Secondary-ion mass spectrometry counts the hydrogen atoms in a film, whatever their charge. The Hall effect counts mobile holes and is blind to the atoms. In magnesium-doped GaN the two counts are tied together by charge neutrality, much as added base and pH are tied together in a titration. The curves below are calculated for a model film with fixed densities $M$ of magnesium acceptors and $V$ of nitrogen vacancies, which are donors. Only the hydrogen content $H$ varies, and at 300 K each hydrogen atom is taken to be paired with one magnesium atom, switching it off.

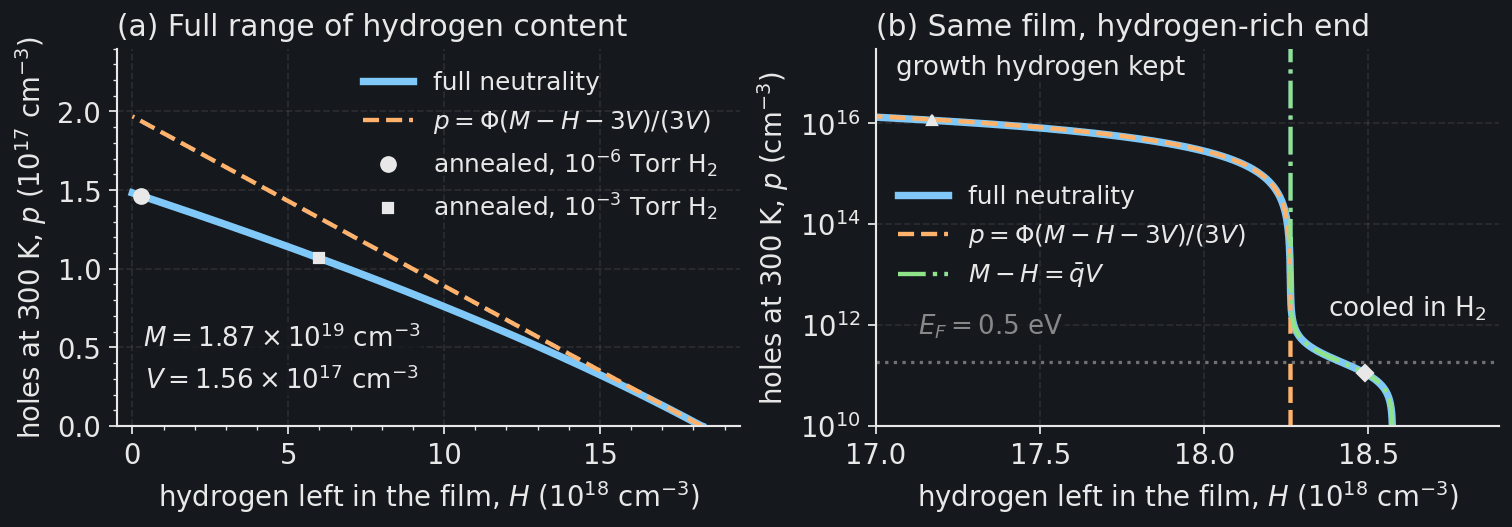

In panel (a) the blue curve runs down to the axis and seems to be finished. The logarithmic scale of panel (b) shows what follows: a steep drop, a sloping shelf, and a second drop.

Each drop is an end point. The acceptors still unpaired number $M-H$. Left of the first drop there are enough of them to balance every vacancy in its $3+$ state, with some left over to supply holes. The surplus runs out at $M-H=3V$. Beyond this, neutrality can hold only if vacancies give up positive charge, and they do so by going from $3+$ to $+$. While both states are present they buffer the Fermi level $E_F$, measured from the valence-band edge, and this makes the shelf. The buffer is exhausted at $M-H=V$.

The two drops are therefore $2V$ apart on the hydrogen axis. Read off their separation, halve it, and compare the result with the $V$ printed in panel (a): a count of hydrogen has become a count of vacancies.

The height of the shelf carries different information. Midway between the drops, half the vacancies are in each state, and there the blue curve crosses the dotted line. As with the p$K_\text{a}$ of a half-neutralized acid, this crossing marks the energy at which the vacancy changes charge.

Now take the white diamond, a film cooled in H$_2$. Its state can be found twice.

- **From hydrogen:** its distance from the second drop, divided by the distance between the drops, is the fraction of vacancies still in the $3+$ state.
- **From holes:** let $p_0$ be the hole density at the dotted line. Since the vacancy exchanges two electrons at once, $[V^{3+}]/[V^{+}]=(p/p_0)^2$. With $p\approx1.1\times10^{11}$ and $p_0\approx1.8\times10^{11}$ cm$^{-3}$, the ratio is about 0.37, and the fraction is $0.37/1.37\approx0.27$.

Within reading accuracy, the horizontal position gives the same answer as the vertical one.

In a laboratory both readings would be demanding on the shelf. It spans less than 2% of the hydrogen present, so $M$ and $H$ would each have to be known far more finely than that, and a thin film with so few holes is too resistive for an ordinary Hall measurement. The two counts are easier to compare at the white square in panel (a), where hydrogen switches off about a third of the magnesium and $p\approx1.1\times10^{17}$ cm$^{-3}$.